\paragraph{The statement these comments attach to.}
Rigid atomic planes of mass $M$ move along their common normal, and springs $K$ join adjacent planes. Plane 0 is followed explicitly, and planes $1,2,\dots$ are eliminated. With $\omega_m=2\sqrt{K/M}$, the eliminated side exerts on plane 0 the force
\begin{equation}
F(t)=-\int_0^t\Gamma(t-t')\,v_0(t')\,dt'+\xi(t),\qquad
\Gamma_\infty(t)=\sqrt{KM}\,\frac{J_1(\omega_m t)}{t},
\label{eq:gle}
\end{equation}
where $\xi$ contains the initial data. The subscript $\infty$ marks the assumption examined here: the eliminated chain has no far end. An absorbing boundary built from explicit planes has one. Let planes $1,\dots,N$ move and let plane $N+1$ be clamped.

\paragraph{At ``take the decaying solution''.}
This is where the assumption enters. Hats denote Laplace transforms with $s>0$. Set $u_0(0)=0$ and let the bath start at rest in equilibrium; by linearity, other initial data add $\xi$. Then
\begin{equation}
Ms^2\hat u_n=K(\hat u_{n+1}+\hat u_{n-1}-2\hat u_n),
\end{equation}
with solutions $r^{2n}$ and $r^{-2n}$, where
\begin{equation}
r=\frac{S-s}{\omega_m},\quad S=\sqrt{s^2+\omega_m^2},\quad
\frac1r-r=\frac{2s}{\omega_m},\quad \frac1r+r=\frac{2S}{\omega_m}.
\label{eq:r}
\end{equation}
Since $0<r<1$, a chain without end excludes $r^{-2n}$. The force $K(\hat u_1-\hat u_0)$ then equals $-\hat\Gamma_\infty s\hat u_0$ with
\begin{equation}
\hat\Gamma_\infty=\frac{K(1-r^2)}{s}=\frac{2K}{\omega_m}\,r=\sqrt{KM}\,r .
\end{equation}
The inverse transform of $r^m$ is $mJ_m(\omega_m t)/t$ for $m\ge1$, which gives \eqref{eq:gle}.

\paragraph{Keeping the second solution.}
Write $p=4(N+1)$. The condition $\hat u_{N+1}=0$ fixes
\begin{equation}
\frac{\hat u_n}{\hat u_0}=\frac{r^{2n}-r^{p-2n}}{1-r^p},\qquad
\hat\Gamma_N=\sqrt{KM}\,\frac{r\,(1+r^{p-2})}{1-r^p}.
\label{eq:GN}
\end{equation}
Expansion in powers of $r$ gives
\begin{equation}
\hat\Gamma_N=\sqrt{KM}\,\bigl[r+r^{p-1}+r^{p+1}+O(r^{2p-1})\bigr].
\end{equation}
The first term is the endless chain; the next two are the first correction. Inverting them and using $2mJ_m(x)/x=J_{m-1}(x)+J_{m+1}(x)$ gives
\begin{equation}
\Delta\Gamma(t)=K\bigl[J_{p-2}(\omega_m t)+2J_p(\omega_m t)+J_{p+2}(\omega_m t)\bigr].
\label{eq:echo}
\end{equation}
In the same form, $\Gamma_\infty=K[J_0(\omega_m t)+J_2(\omega_m t)]$, so $\Gamma_\infty(0)=K$.

\paragraph{Why this is an echo.}
Long waves travel at $c=\omega_m d/2$ for plane spacing $d$. The path to the clamp and back takes
\begin{equation}
t_e=\frac{2(N+1)d}{c}=\frac{p}{\omega_m},
\end{equation}
which is the time at which the argument of $J_p$ reaches its order.

\paragraph{Does a longer bath make the correction small?}
It delays the correction. The time integral of $\Delta\Gamma$ is its transform at $s\to0$, where $r\to1$. It equals $2\sqrt{KM}$ for every $N$, twice the integral of $\Gamma_\infty$. The height does fall: for large $p$, the transition-region form $J_p(p+z(p/2)^{1/3})\simeq(2/p)^{1/3}\mathrm{Ai}(-z)$ gives
\begin{equation}
\max\Delta\Gamma\simeq4K\left(\frac2p\right)^{1/3}\max_z\mathrm{Ai}(-z).
\end{equation}
In this limit, an eightfold longer bath halves the peak.

\paragraph{What happened to the static spring?}
A clamped chain resists a constant displacement of plane 0, and an endless one does not. In \eqref{eq:GN}, $s\hat\Gamma_N\to K/(N+1)$ as $s\to0$, the stiffness of $N+1$ springs in series. This value needs the whole series of echoes, because each single term gives zero in that limit.

\paragraph{At ``the velocity correlation follows''.}
Put a mass $M_0$ at site 0, with such a bath on each side. In a classical canonical ensemble, $v_0(0)$ is uncorrelated with $\xi$, so $C(t)=\langle v_0(t)v_0(0)\rangle/\langle v_0^2\rangle$ obeys
\begin{equation}
\hat C=\frac{1}{s+2\hat\Gamma_N/M_0},\qquad
\delta\hat C=-\frac{2}{M_0}\,\hat C_\infty^{\,2}\,\Delta\hat\Gamma
\label{eq:dC}
\end{equation}
to first order in the echo.

For $M_0=M$, $\hat C_\infty=1/S$ and $2\Delta\hat\Gamma/M=2Sr^p$, so
\begin{equation}
C(t)=J_0(\omega_m t)-2J_p(\omega_m t)+\dots
\label{eq:equal}
\end{equation}

For $M_0=2M$, $\hat C_\infty=2r/\omega_m$, so
\begin{equation}
C(t)=\frac{2J_1(\omega_m t)}{\omega_m t}-\bigl[J_p+2J_{p+2}+J_{p+4}\bigr](\omega_m t)+\dots
\end{equation}

For $M_0\gg M$, let $\gamma=2\sqrt{KM}/M_0$. At $s\sim\gamma\ll\omega_m$, $\hat C_\infty\simeq1/(s+\gamma)$. If also $p\gamma^3\ll\omega_m^3$, then $r^p\simeq e^{-st_e}$, and
\begin{equation}
C(t)\simeq e^{-\gamma t}-2\gamma(t-t_e)\,e^{-\gamma(t-t_e)}\,\theta(t-t_e)+\dots,
\end{equation}
where $\theta$ is the unit step. The correction reaches $-2/\mathrm{e}$ at $t=t_e+1/\gamma$, whatever the length of the bath within these conditions.

\paragraph{Numbers for (100) planes of Cu.}
In the fcc lattice with cube edge $a$, these planes have spacing $d=a/2$ and area $2d^2$ per atom. Equating the elastic energy of a uniform strain along the normal with the spring energy gives, per surface atom,
\begin{equation}
K=\frac{C_{11}\,2d^2}{d}=2C_{11}d .
\end{equation}
The compiled value is $C_{11}=$ 168.3 GPa (room temperature; listed by D. N. Blaschke). With an assumed spacing of 0.18 nm and an atomic mass of 63.546 amu, the model has $K=$ 60.6 N/m and $\omega_m=$ 47.9 ps$^{-1}$.

Take $N=$ 20 moving planes before the clamp, so that $p=$ 84. The nominal arrival time is $t_e=$ 1.75 ps. The kernel correction \eqref{eq:echo} peaks at 1.82 ps with height 0.564$\,K$, more than a hundred times the magnitude of $\Gamma_\infty$ at that instant.

For a Cu plane with $M_0=M$ and this bath on both sides, the correction in \eqref{eq:equal} reaches $-$0.306 at 1.83 ps. Its magnitude there is more than three times that of the term $J_0$ it corrects.

Clamped baths of $N=$ 20 moving planes are compared with endless ones in the plot of $C(t)$ around the arrival time, for this Cu model with $M_0=M$ and only the first echo kept. The curves coincide at first and separate shortly before $t_e$. Just after $t_e$, the clamped result dips far below the small oscillation that remains for endless baths.

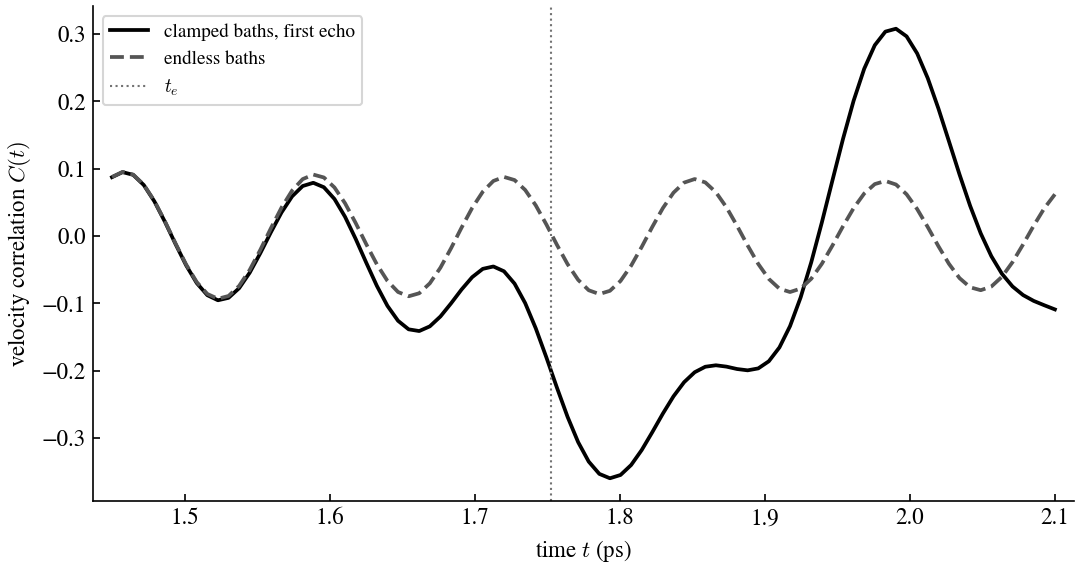

\paragraph{When may the end be ignored?}
The bound $|J_p(x)|\le(x/2)^p/p!$ answers this for \eqref{eq:equal}. At $t=t_e/2$, the correction for the bath above is below $10^{-14}$ in magnitude. For a run of length $t_{\mathrm{run}}$ to stop no later than half the arrival time, the bath must satisfy
\begin{equation}
N+1\ge\frac{\omega_m t_{\mathrm{run}}}{2}.
\end{equation}
For a run of 10 ps, the smallest integer $N+1$ in this Cu model is 240.